# Exergy recovered from a chip at its temperature limit: the assumption of a uniform receiver temperature

## Problem

A chip whose junction temperature may not exceed $T_j$ passes heat through a thermal resistance $R$ to a reuse system. The surroundings are at $T_0<T_j$. If the reuse system receives the heat at one uniform temperature and the chip power can be adjusted, the largest recoverable exergy flow is

$$X_0=\frac{\left(\sqrt{T_j}-\sqrt{T_0}\right)^2}{R}.$$

In a microchannel cold plate the receiver is a stream of coolant that warms between inlet and outlet.

**(a)** Derive $X_0$ and show where the uniform temperature enters.

**(b)** Replace the uniform receiver by a stream. Treat two power maps: map A, which holds the whole junction plane at $T_j$, and map B, which has uniform power density and its hottest point at $T_j$.

**(c)** Find the best operating point and the largest exergy flow in closed form.

**(d)** Find the first correction to $X_0$ for each map.

**(e)** Explain why the two corrections are of different order.

**(f)** Find what is recovered if the stream hands its heat on to a store of uniform temperature.

**(g)** Evaluate the corrections for a silicon processor at 358 K.

### Premises and conventions

1. The state is steady and temperatures are absolute. The heat flow $Q$ is positive from chip to receiver. Heat received at temperature $T$ carries the exergy flow $Q(1-T_0/T)$, the power that a reversible engine working between $T$ and $T_0$ would deliver.
2. The resistance $R$ is independent of temperature and is spread evenly along the flow. With $s$ the fractional distance from inlet ($s=0$) to outlet ($s=1$), a strip $ds$ has the conductance $ds/R$. No heat is conducted along the flow direction in the die, the plate or the coolant, and all the chip power enters the coolant.
3. The coolant is an incompressible liquid of constant specific heat $c$ and mass flow $\dot m$, with heat capacity rate $C=\dot m c$. One temperature $T(s)$ describes each cross-section. The flow is frictionless, so the exergy has no pressure term and no pump work is charged.
4. The reuse system takes the stream at $T_{\rm out}$ and returns it at $T_{\rm in}$. Except in part (f), it is credited with the whole exergy difference between these two states.
5. The chip power and the inlet temperature are adjustable. The quantities $R$, $C$, $T_j$ and $T_0$ are held fixed in the optimisation.

## Solution

### (a) The uniform receiver

With the junction at its limit and the receiver at $T$, the chip must dissipate $Q=(T_j-T)/R$. The exergy flow is then

$$X=\frac{f(T)}{R},\qquad f(T)=(T_j-T)\left(1-\frac{T_0}{T}\right). \tag{1}$$

Multiplying out gives $f=T_j+T_0-T-T_jT_0/T$. Define $T_*=\sqrt{T_jT_0}$, and add and subtract $2T_*$:

$$f(T)=\left(\sqrt{T_j}-\sqrt{T_0}\right)^2-\frac{(T-T_*)^2}{T}. \tag{2}$$

The last term is zero at $T=T_*$ and lowers $f$ at every other temperature. The maximum is therefore $X_0$, reached at $T=T_*$.

It is convenient to write $r=\sqrt{T_j/T_0}>1$, so that $T_*=rT_0$ and $T_j=r^2T_0$. The maximum and the chip power that it requires are

$$X_0=\frac{T_0(r-1)^2}{R},\qquad Q_0=\frac{T_j-T_*}{R}=\frac{T_0\,r(r-1)}{R}. \tag{3}$$

**Where the assumption enters.** Equation (1) uses one value of $T$ in two places. The first is the driving difference $T_j-T$, taken to be the same over the whole chip. The second is the Carnot factor $1-T_0/T$, taken to be the same for every part of the heat.

A stream that absorbs $Q$ warms by $Q/C$, while the mean drop across the resistance is $QR$. The ratio of these two temperature differences is the number of transfer units,

$$N=\frac{Q/C}{QR}=\frac{1}{RC}. \tag{4}$$

The uniform receiver is the limit $N\to0$, and $N$ is the parameter in which the correction is to be expanded. Since $Q$ cancels in (4), lowering the chip power does not make $N$ smaller.

### (b) The stream

Let $T_c(s)$ be the local junction temperature and $q(s)\,ds$ the heat flow through the strip $ds$. The energy balance of the strip is

$$C\,\frac{dT}{ds}=q(s)=\frac{T_c(s)-T(s)}{R}. \tag{5}$$

Each strip delivers its heat at the local coolant temperature. Summing the exergy over the strips, with $q\,ds=C\,dT$, gives

$$X=\int_0^1 q\left(1-\frac{T_0}{T}\right)ds=C\left[T_{\rm out}-T_{\rm in}-T_0\ln\frac{T_{\rm out}}{T_{\rm in}}\right]. \tag{6}$$

This is the rise in the enthalpy flow of the stream minus $T_0$ times the rise in its entropy flow. The power map acts on $X$ through the relation that it sets between the two end temperatures.

**Map A.** With $T_c=T_j$, equation (5) becomes $dT/ds=N(T_j-T)$, whose solution is

$$T_j-T(s)=(T_j-T_{\rm in})\,e^{-Ns}.$$

The power density must then fall along the flow in proportion to $e^{-Ns}$.

**Map B.** With $q=Q$ at every $s$, the coolant temperature is $T(s)=T_{\rm in}+Qs/C$ and the junction temperature is $T_c(s)=T(s)+QR$. The junction is hottest at the outlet. Setting $T_c(1)=T_j$ gives

$$T_j-T_{\rm out}=QR,\qquad T_j-T_{\rm in}=QR+\frac{Q}{C}=QR\,(1+N).$$

Both maps thus obey a relation of the same form,

$$\frac{T_j-T_{\rm in}}{T_j-T_{\rm out}}=e^{M},\qquad M_A=N,\qquad M_B=\ln(1+N). \tag{7}$$

In either case $M$ is independent of the operating point, so one optimisation serves for both.

### (c) The optimum

Write $a=e^{-M}$. Equation (7) gives $T_{\rm out}=(1-a)T_j+aT_{\rm in}$, which leaves $T_{\rm in}$ as the single free variable. Differentiating (6),

$$\frac{dX}{dT_{\rm in}}=C\left[a-1+T_0\,\frac{T_{\rm out}-aT_{\rm in}}{T_{\rm in}T_{\rm out}}\right]=C(1-a)\left[\frac{T_jT_0}{T_{\rm in}T_{\rm out}}-1\right].$$

The product $T_{\rm in}T_{\rm out}$ rises steadily with $T_{\rm in}$. The derivative therefore changes sign once, from positive to negative, and the maximum lies at

$$\boxed{T_{\rm in}T_{\rm out}=T_jT_0=T_*^2.} \tag{8}$$

The condition $T=T_*$ of part (a) survives as a condition on the geometric mean of the inlet and outlet temperatures.

To satisfy (8), put $T_{\rm in}=T_*e^{-u}$ and $T_{\rm out}=T_*e^{u}$. Since $T_j=rT_*$, equation (7) becomes

$$(r-e^{-u})\,e^{-M/2}=(r-e^{u})\,e^{M/2}.$$

Collecting the terms that contain $r$ on one side gives $\sinh(u+M/2)=r\sinh(M/2)$, and hence

$$u=\operatorname{arsinh}\left(r\sinh\frac{M}{2}\right)-\frac{M}{2}. \tag{9}$$

The outlet is cooler than the junction limit, so $e^u<r$. It follows that $T_{\rm in}>T_*/r=T_0$: the best inlet temperature lies above that of the surroundings.

The chip power at the optimum is $Q_{\rm opt}=C(T_{\rm out}-T_{\rm in})=2CT_*\sinh u$, and (6) gives $X_{\max}=2CT_0(r\sinh u-u)$. Dividing by (3) and using $RC=1/N$,

$$\boxed{\frac{X_{\max}}{X_0}=\frac{2\,(r\sinh u-u)}{N(r-1)^2}},\qquad \frac{Q_{\rm opt}}{Q_0}=\frac{2\sinh u}{N(r-1)}. \tag{10}$$

Under premises 1 to 5, equations (8) to (10) hold for every $N>0$.

**No power map does better than map A.** For any map with $q\ge0$ and $T_c\le T_j$, equation (5) gives $dT/ds\le N(T_j-T)$. Dividing by $T_j-T$ and integrating shows that the value of $M$ defined by the end temperatures in (7) satisfies $M\le N$.

At fixed $C$, the maximum $2CT_0(r\sinh u-u)$ increases with $u$, because $r\cosh u>1$. In turn $u$ increases with $M$, because

$$\frac{du}{dM}=\frac12\left[\sqrt{\frac{r^2+r^2\sinh^2(M/2)}{1+r^2\sinh^2(M/2)}}-1\right]>0.$$

The largest exergy flow therefore belongs to $M=N$, which is map A.

### (d) The first correction

Put $w=M/2$. Inserting $\sinh w=w+w^3/6+w^5/120+\dots$ into $\operatorname{arsinh}y=y-y^3/6+3y^5/40-\dots$, equation (9) becomes

$$u=(r-1)\,w-\frac{r(r^2-1)}{6}\,w^3+\frac{r(r^2-1)(9r^2-1)}{120}\,w^5+O(w^7).$$

The combination needed in (10) is

$$r\sinh u-u=(r-1)\,u+\frac{r\,u^3}{6}+\frac{r\,u^5}{120}+O(u^7).$$

Its term in $w$ has the coefficient $(r-1)^2$. The coefficient of $w^3$ is

$$-\frac{r(r-1)^2(r+1)}{6}+\frac{r(r-1)^3}{6}=-\frac{r(r-1)^2}{3},$$

and the coefficient of $w^5$ is

$$\frac{r(r-1)^2}{120}\Big[(r+1)(9r^2-1)-10r(r^2-1)+(r-1)^3\Big]=\frac{r(r-1)^2(3r^2+6r-1)}{60}.$$

The common factor $(r-1)^2$ cancels in (10). Restoring $w=M/2$,

$$\frac{X_{\max}}{X_0}=\frac{M}{N}\left[1-\frac{r}{12}M^2+\frac{r(3r^2+6r-1)}{960}M^4+O(M^6)\right]. \tag{11}$$

**Map A.** Here $M=N$, so the prefactor is one and there is no term linear in $N$:

$$\boxed{X_{\max}^{A}=X_0\left[1-\frac{N^2}{12}\sqrt{\frac{T_j}{T_0}}+O(N^4)\right].} \tag{12}$$

**Map B.** Here $M=N-N^2/2+N^3/3-\dots$, so the prefactor is $M/N=1-N/2+N^2/3-\dots$. The bracket in (11) contributes $-rN^2/12$ at second order, and

$$\boxed{X_{\max}^{B}=X_0\left[1-\frac{N}{2}+\frac{4-r}{12}N^2+O(N^3)\right].} \tag{13}$$

Both expressions return $X_0$ as $N\to0$, and in both the first correction is a loss.

The matching chip power follows from the same series for $u$. To third order, $\sinh u=(r-1)w\,[1-(3r-1)w^2/6]$, so that

$$\frac{Q_{\rm opt}}{Q_0}=\frac{M}{N}\left[1-\frac{3r-1}{24}M^2+O(M^4)\right].$$

The power too is lowered at second order in $N$ for map A and at first order for map B.

### (e) Why the orders differ

**Map A.** Every strip has its junction at $T_j$, so every strip is a small copy of the problem in part (a) with its own receiver temperature. Equation (6) becomes $X=R^{-1}\int_0^1 f(T(s))\,ds$, and the identity (2) gives

$$X_0-X=\frac1R\int_0^1\frac{\big(T(s)-T_*\big)^2}{T(s)}\,ds. \tag{14}$$

The integral is positive whenever the coolant temperature varies. Together with the last result of part (c), this shows that $X_0$ is an upper bound for every power map, and that a stream of finite $C$ does not reach it.

The loss is quadratic in the departure from $T_*$, because each strip works near the maximum of $f$. To first order in $N$, the optimal profile is a straight line centred on $T_*$ with a total rise $Q_0/C=NQ_0R$:

$$T(s)-T_*\simeq NQ_0R\left(s-\tfrac12\right).$$

The mean of $(s-\frac12)^2$ over the channel is $1/12$. With $T\simeq T_*$ in the denominator of (14), and with (3),

$$\frac{X_0-X}{X_0}\simeq\frac{N^2Q_0^2R}{12\,T_*X_0}=\frac{rN^2}{12}.$$

This reproduces (12) without the closed form.

**Map B.** The junction reaches $T_j$ at the outlet and is cooler everywhere upstream. Its mean temperature lies $Q/(2C)$ below the limit. In terms of the mean coolant temperature $T_m=(T_{\rm in}+T_{\rm out})/2$, the relations of part (b) read

$$T_j-T_m=QR+\frac{Q}{2C}=QR\left(1+\frac N2\right).$$

The profile is symmetric about $T_m$, so the mean Carnot factor differs from $1-T_0/T_m$ by a term of second order in $N$. To first order the problem is therefore that of part (a) with a larger resistance:

$$R\;\to\;R+\frac{1}{2C},\qquad X_{\max}^{B}= \frac{X_0}{1+N/2}\left[1+O(N^2)\right]. \tag{15}$$

This reproduces the term $-N/2$ in (13). The first-order loss of map B is the cost of running the upstream part of the chip below its temperature limit.

### (f) A uniform store behind the stream

Suppose that the stream gives its heat to a store of uniform temperature, and that the exergy is counted in the store. The stream has to be cooled to $T_{\rm in}$, so the store can be no warmer than $T_{\rm in}$. Take the limiting case in which it is at $T_{\rm in}$. By (7), the heat flow is

$$Q=C\,(1-e^{-M})\,(T_j-T_{\rm in}),$$

and all of it is now received with the Carnot factor $1-T_0/T_{\rm in}$. This is equation (1) with $T=T_{\rm in}$ and with $R$ replaced by $1/[C(1-e^{-M})]$. The optimum is at $T_{\rm in}=T_*$, where

$$\frac{X_{\rm store}}{X_0}=\frac{1-e^{-M}}{N}. \tag{16}$$

For map A the ratio is $(1-e^{-N})/N=1-N/2+O(N^2)$. For map B it is $1/(1+N)$. Thus map A also suffers a first-order loss when the heat ends up at a single temperature. The second-order result (12) rests on premise 4, by which each part of the heat is used at the temperature at which the stream holds it.

### (g) The silicon processor

**Data.** The junction limit is $T_j$ = 358 K, and the surroundings are at $T_0$ = 298 K. The conductivity of silicon is $k$ = 130 W/(m K), a compiled value (Ioffe Institute), which the model takes as constant through the die. The following are assumed parameters of a model die and cold plate, and the results below are those of this model.

| Assumed parameter | Value |
|---|---|
| Die area $S$ | 400 mm² |
| Die thickness $d$ | 0.5 mm |
| Resistance of unit area, die to plate, $\rho_i$ | 10 mm² K/W |
| Resistance of unit area, plate to coolant, $\rho_p$ | 20 mm² K/W |
| Specific heat of the coolant $c$ | 4000 J/(kg K) |
| Mass flow $\dot m$ | 6 g/s |

The three layers lie in series, so $R=(d/k+\rho_i+\rho_p)/S$ = 0.0846 K/W.

**Uniform receiver.** With $r$ = 1.096, the best receiver temperature is $T_*$ = 326.6 K. Equation (3) gives $Q_0$ = 371 W and $X_0$ = 32.5 W.

**Stream.** The heat capacity rate is $C$ = 24 W/K, so that $N$ = 0.492. Equations (7) to (10) give the following optima. The loss is defined as $1-X_{\max}/X_0$.

| Quantity | Map A | Map B |
|---|---|---|
| $M$ | 0.492 | 0.400 |
| $u$ | 0.0231 | 0.0189 |
| $T_{\rm in}$ (K) | 319.2 | 320.5 |
| $T_{\rm out}$ (K) | 334.3 | 332.9 |
| $Q_{\rm opt}$ (W) | 362 | 297 |
| $X_{\max}$ (W) | 31.8 | 26.0 |
| Loss (%) | 2.15 | 19.9 |

**Size of the correction for map A.** The first correction in (12) is $rN^2/12$ = 2.21 % of $X_0$, or 0.720 W. The $N^4$ term of (11) returns 0.062 % of $X_0$, which leaves a loss of 2.15 %. The closed form gives 2.15 %, although the coolant warms by 15.1 K. To hold the junction plane at $T_j$, the power density at the inlet must be $e^N$ = 1.64 times that at the outlet.

**Size of the correction for map B.** The first correction in (13) is $N/2$ = 24.6 % of $X_0$, which overstates the closed-form loss of 19.9 %. Including the $N^2$ term gives 18.8 %, and the enlarged resistance of (15) gives 19.8 %. The junction at the inlet runs 12.4 K below its limit. With the same cold plate and the same flow, map B loses 9.2 times as much as map A.

**Uniform store.** By (16), the recovered exergy flow falls to 25.7 W for map A and to 21.8 W for map B. These are losses of 21.0 % and 33.0 % against $X_0$.

**Dependence on the flow.** The next table varies the assumed mass flow with $R$ held fixed. Its last four columns are losses in percent of $X_0$.

| $\dot m$ (g/s) | $N$ | A: $rN^2/12$ | A: closed form | B: $N/2$ | B: closed form |
|---|---|---|---|---|---|
| 3 | 0.985 | 8.86 | 7.98 | 49.2 | 33.2 |
| 6 | 0.492 | 2.21 | 2.15 | 24.6 | 19.9 |
| 12 | 0.246 | 0.554 | 0.550 | 12.3 | 11.0 |
| 24 | 0.123 | 0.138 | 0.138 | 6.16 | 5.81 |

Between the last two rows, doubling the flow divides the loss by 3.98 for map A and by 1.89 for map B. By (12) and (13), these factors tend to 4 and 2 as $N\to0$.

**Flow needed for a given accuracy of $X_0$.** For a small permitted loss $\delta$, the first corrections require $N\le\sqrt{12\delta/r}$ for map A and $N\le2\delta$ for map B. With $\delta$ = 1 %, these limits are 0.331 and 0.0200. Solving (10) for the same loss gives $N$ = 0.333 and $N$ = 0.0202. Since $\dot m=1/(RcN)$, the model processor comes within 1 % of $X_0$ at a mass flow of 8.87 g/s when its whole junction plane is held at the limit, and at 146 g/s when its power density is uniform.

How quickly does each map approach $X_0$ as the flow is raised and $N$ falls? The figure shows the closed-form losses from (10) and their first corrections against $N$ at fixed $r$ = 1.096, with the model processor at $N$ = 0.492 and the permitted loss of 1 % marked. On the logarithmic axes the slope at small $N$ is 2 for map A and 1 for map B, so map A meets the permitted loss at a much larger $N$, and for both maps the first correction increasingly overstates the loss as $N$ grows.

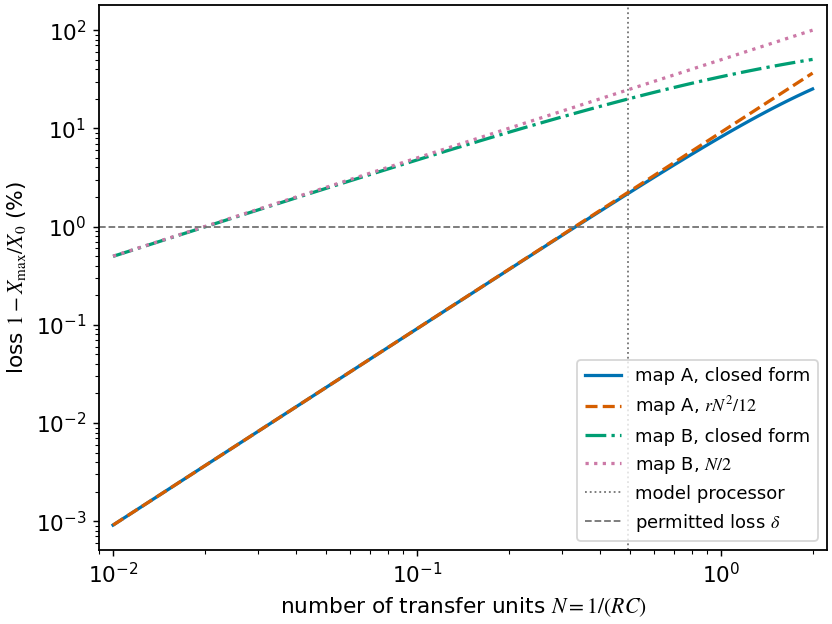

